\section*{Question: does my particle count survive when the surface fills up?}

I trace precursor molecules ballistically into a trench to get the first-pulse Al$_2$O$_3$ uptake on a small wall patch near the mouth. On the clean surface, a molecule that enters the trench reacts on this patch with probability $P$ = 0.1. I want the relative standard error $e$ of my estimate to be 1\%.

My notes say that analogue tracing, where each particle either reacts or does not, needs
\begin{equation}
M=\frac{1-P}{P\,e^{2}}
\label{eq:plan}
\end{equation}
particles. They also say that I can let the particles fly on without reacting and score $s(1-s)^k$ at every patch hit, where $s$ is the sticking probability and $k$ the number of earlier hits. This is supposed to be unbiased, with a variance per particle that is never larger.

My code, however, marks a site as occupied once something has reacted there, so later particles meet a different surface from the first one. Which step of the derivation does this break, and how much does it matter for my patch?

\section*{Answer}

Both statements assume that \emph{every particle meets the same surface}. If only the patch reacts and fills during the run, as in the model below, the first correction is a shortfall of the estimate, and more particles do not remove it. In the model trench below it is 9.2\% of $P$, which is 9.2 times the error you are aiming for. The scatter changes too, but that change slightly lowers the particle count.

\subsection*{Where the assumption enters}

Let $X_n=1$ if particle $n$ reacts on the patch and $X_n=0$ otherwise. Let $S_M=X_1+\dots+X_M$, and take $S_M/M$ as the estimate of $P$. For any set of particles,
\begin{equation}
\mathrm{Var}\,S_M=\sum_{n}\mathrm{Var}\,X_n+2\sum_{i<j}\mathrm{Cov}(X_i,X_j).
\label{eq:var}
\end{equation}
Now freeze the surface and launch the particles independently. Each $X_n$ then has mean $P$ and variance $P(1-P)$, and each covariance is zero. The relative variance of the estimate is $MP(1-P)/(MP)^2=(1-P)/(MP)$. Setting it equal to $e^2$ gives equation (\ref{eq:plan}). The assumption has been used twice: for the common mean $P$ and for the vanishing covariances.

The weighted score uses it as well. Let all reactive walls have the same $s$, and let the flight after a non-reactive hit be independent of the reaction decisions. Follow a path on which reactions are switched off. A real molecule on that path would survive $k$ hits with probability $(1-s)^k$ and react at the next one with probability $s$. Its probability of reacting on the patch, given the path, is therefore
\begin{equation}
Y=\sum_{k\,\in\,\mathrm{patch}}s(1-s)^k .
\label{eq:score}
\end{equation}
The sum runs over the patch hits, while $k$ counts the earlier hits on \emph{all} reactive walls. Averaging over paths gives $\mathrm{E}\,Y=P$, so the score is unbiased. The same sum over all possible hits is at most 1, hence $0\le Y\le1$ and $Y^2\le Y$. It follows that
\begin{equation}
\mathrm{Var}\,Y=\mathrm{E}\,Y^2-P^2\le P-P^2=P(1-P),
\label{eq:bound}
\end{equation}
which is the variance bound in your notes, for a frozen surface.

\subsection*{A patch with a memory}

Let the patch saturate after $K$ simulated reactions. If each simulated particle stands for $w$ molecules and each reaction uses one site, $K$ is the number of patch sites divided by $w$. After $S$ reactions the coverage is $\theta=S/K$, and I take the sticking probability on the patch to be $x=s(1-\theta)$. The coverage is updated after a particle's history has ended.

To keep the geometry simple, let the other walls be inert. An entering particle reaches the patch with probability $a$. After each non-reactive patch hit it returns to the patch with probability $r<1$, and otherwise it leaves the trench. Summing over the first, second and later patch hits gives the reaction probability at coverage $\theta$:
\begin{equation}
q(\theta)=a\,x\sum_{j=0}^{\infty}\left[r(1-x)\right]^j=\frac{a\,x}{1-r(1-x)},\qquad x=s(1-\theta).
\label{eq:q}
\end{equation}
The clean-surface value is $P=q(0)=as/[1-r(1-s)]$. Expanding about $\theta=0$,
\begin{equation}
q(\theta)=P\left[1-\beta\theta+O(\theta^2)\right],\qquad
\beta=\frac{1-r}{1-r(1-s)} .
\label{eq:beta}
\end{equation}
Without returns, $\beta=1$ and the linear law holds at every coverage. With returns, $\beta<1$, because a molecule turned away by an occupied site gets further chances.

The natural measure of the pulse is the nominal coverage
\begin{equation}
\tau=\frac{MP}{K},
\label{eq:tau}
\end{equation}
the coverage the patch would reach if its reaction probability stayed at $P$. For a given physical pulse, doubling $M$ halves $w$ and doubles $K$, so $\tau$ does not change. I therefore take $M$ large at fixed $\tau$ and keep the first power of $\tau$.

\subsection*{First correction: the mean}

Write $\delta=\beta P/K$. To the order needed, the next particle reacts with conditional probability
\begin{equation}
\mathrm{E}\left[X_{n+1}\,|\,S_n\right]=P-\delta S_n .
\label{eq:linear}
\end{equation}
With $m_n=\mathrm{E}\,S_n$ and $m_0=0$, averaging gives $m_{n+1}=(1-\delta)m_n+P$. The mean reaction probability of particle $n+1$ is then
\begin{equation}
\mu_n=P-\delta m_n=P(1-\delta)^n .
\label{eq:mu}
\end{equation}
Summing $\mu_n$ from $n=0$ to $M-1$ yields $m_M=P\left[M-\delta M(M-1)/2+\dots\right]$. For large $M$ we have $\delta M=\beta\tau$, and the mean of your estimate is
\begin{equation}
\bar P=\frac{m_M}{M}=P\left(1-\frac{\beta\tau}{2}\right).
\label{eq:bias}
\end{equation}
The factor $1/2$ arises because the coverage grows from zero to about $\tau$ during the run, so the average particle sees half of it. The number $M$ has dropped out of the relative shortfall $\beta\tau/2$.

\subsection*{First correction: the scatter}

Let $V_n=\mathrm{Var}\,S_n$. Equation (\ref{eq:linear}) gives $\mathrm{Cov}(S_n,X_{n+1})=-\delta V_n$: an extra reaction early on occupies a site and makes later reactions less likely. Therefore
\begin{equation}
V_{n+1}=(1-2\delta)V_n+\mu_n(1-\mu_n).
\label{eq:vrec}
\end{equation}
To first order in $\delta$, insert $V_n=nP(1-P)$ in the term with $2\delta$ and $\mu_n=P(1-n\delta)$ in the last term. The sum over $n$ for large $M$ is
\begin{equation}
V_M=MP(1-P)\left[1-\beta\tau-\frac{1-2P}{2(1-P)}\,\beta\tau\right].
\label{eq:vm}
\end{equation}
The first correction in the bracket comes from the covariances, the second from the falling reaction probability. Dividing by $m_M^2=M^2P^2(1-\beta\tau)$ gives the relative variance about the estimate's own mean:
\begin{equation}
\frac{V_M}{m_M^2}=\frac{1-P}{MP}\left[1-\frac{1-2P}{2(1-P)}\,\beta\tau\right].
\label{eq:relvar}
\end{equation}
For $P<1/2$ the bracket is below 1, so the filling surface makes the result more repeatable while it moves the mean away from $P$. A small spread between repeated runs therefore does not reveal the shortfall.

The same result can be written with the pulse-averaged probability $\bar P$:
\begin{equation}
\frac{V_M}{m_M^2}=\frac{1-\bar P}{M\bar P}\,(1-\beta\tau)
\label{eq:pbar}
\end{equation}
to first order in $\tau$. Putting $\bar P$ into your formula accounts for the changed mean, and the factor $1-\beta\tau$ is what the covariances add.

\subsection*{How large it is for your patch}

Your $P$ does not fix $s$, $r$ or $\tau$, so I assume values for a model trench: $s$ = 0.2, $r$ = 0.3 and $\tau$ = 0.2. With your $P$, equation (\ref{eq:q}) then requires $a$ = 0.380, and equation (\ref{eq:beta}) gives $\beta$ = 0.921. The results below belong to this model.

Equation (\ref{eq:plan}) asks for $M$ = 90000 particles, and the patch saturates after $K$ = 45000 simulated reactions. What you get depends on the quantity you want.

\begin{itemize}
\item \textbf{The clean-surface probability $P$.} The estimate is low by $\beta\tau/2$, or 9.2\%. To bring this shortfall down to your target $e$, the nominal coverage would have to be $\tau=2e/\beta$ = 0.0217.
\item \textbf{The pulse-averaged probability $\bar P$.} The shortfall is then part of the answer, since real sites fill as well. Equation (\ref{eq:relvar}) lowers the required number of particles by 8.2\%, to 8.26 × 10⁴.
\end{itemize}

The first-order shortfall can be checked against the full $q(\theta)$. Since $q$ falls with $\theta$, the covariance of $S_n$ and $X_{n+1}$ is negative or zero, and $V_M\le M/4$. The variance of the coverage is then at most one quarter of $M/K^2=\tau/(PK)$, which vanishes for large $K$. In this limit the coverage obeys $d\theta/d\tau=q(\theta)/P$, and integration from the clean surface gives
\begin{equation}
\tau=-\beta\ln(1-\theta)+(1-\beta)\,\theta .
\label{eq:full}
\end{equation}
At the assumed $\tau$ the solution is $\theta$ = 0.182. The shortfall $1-\theta/\tau$ is 8.75\%, compared with 9.21\% from the first-order term.

\subsection*{Does the survival weight help?}

It reduces the scatter and leaves the shortfall in place. In the model trench a path with $N$ patch hits scores $Y=1-(1-s)^N$ on the clean surface. The probability of $N=0$ is $1-a$, and that of $N\ge1$ is $a(1-r)r^{N-1}$. With
\begin{equation}
G(z)=\mathrm{E}\,z^N=1-a+\frac{a(1-r)z}{1-rz},
\label{eq:G}
\end{equation}
the variance per particle is
\begin{equation}
\mathrm{Var}\,Y=G\!\left((1-s)^2\right)-\left[G(1-s)\right]^2 .
\label{eq:vary}
\end{equation}

For an estimate of $P$ made while the surface fills, the relative root-mean-square error combines scatter and shortfall. Keeping the leading term of each,
\begin{equation}
E^2=\frac{v}{MP^2}+\frac{\beta^2\tau^2}{4},
\label{eq:rms}
\end{equation}
where $v$ is the clean-surface variance per particle, $P(1-P)$ for analogue scoring and $\mathrm{Var}\,Y$ for weighted scoring. The model gives:

\begin{center}
\begin{tabular}{lcc}
 & analogue & weighted \\
\hline
variance per particle $v$ & 0.0900 & 0.0207 \\
particles for your $e$, frozen surface & 90000 & 2.07 × 10⁴ \\
$E$ with 90000 particles, filling surface & 9.26\% & 9.22\% \\
\end{tabular}
\end{center}

On the frozen surface the weight cuts the particle number by a factor of 4.3. On the filling surface both errors sit close to $\beta\tau/2$, and the better statistics are wasted.

On the filling surface both errors level off near 9.2\% as particles are added, while on the frozen surface they keep falling and cross your target $e$, the weighted score first. The curves show $E$ from equation (\ref{eq:rms}) against $M$, without the shortfall term for the frozen surface, at fixed $P$ = 0.1, $s$ = 0.2, $r$ = 0.3 and, for the filling surface, $\tau$ = 0.2.

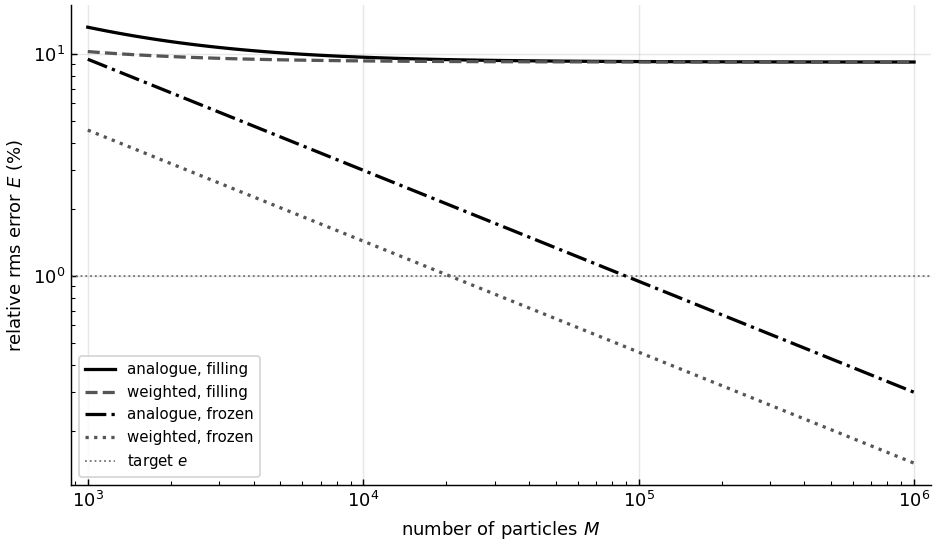

The variance bound itself carries over to the linear law (\ref{eq:linear}). Let each weighted particle add its fractional score $Y$ to the occupancy, with the current $s(1-\theta)$ in place of $s$ in its weights. The conditional mean is again $P-\delta S_n$, so the means $\mu_n$ are unchanged. At given $S_n$ we still have $Y^2\le Y$. The variance $W_n$ of the accumulated weighted score then satisfies
\begin{equation}
W_{n+1}\le(1-\delta)^2W_n+\mu_n(1-\mu_n)-\delta^2W_n=(1-2\delta)W_n+\mu_n(1-\mu_n).
\label{eq:wrec}
\end{equation}
This is the analogue recursion (\ref{eq:vrec}) with an inequality sign. Both variances start at zero, so for $2\delta\le1$ induction gives $W_M\le V_M$.

\subsection*{What to change in the run}

If you want $P$, do not update the coverage while you collect the estimate. All particles then meet the clean surface, and equations (\ref{eq:plan}) and (\ref{eq:bound}) hold as derived.

If you already have an analogue run with updates, you can use its first $fM$ particles. They see the nominal coverage grow to $f\tau$ instead of $\tau$. With $M$ from equation (\ref{eq:plan}) and inert other walls, the error is
\begin{equation}
E^2(f)=\frac{e^2}{f}+\frac{\beta^2\tau^2f^2}{4}.
\label{eq:f}
\end{equation}
Setting the derivative to zero gives
\begin{equation}
f^3=\frac{2e^2}{\beta^2\tau^2},\qquad E_{\min}=e\,\sqrt{\frac{3}{2f}} ,
\label{eq:fopt}
\end{equation}
provided that $f\le1$. In the model trench the best choice is $f$ = 0.181, with an error of 2.88\%. That is better than the 9.26\% of the full run, but it still misses your target of 1\%. Freezing the surface reaches the target with the same 90000 particles.

If you want the first-pulse uptake itself, keep the updates and report $\bar P$. If the other walls are inert, equation (\ref{eq:relvar}) then replaces your particle count, to first order in $\tau$.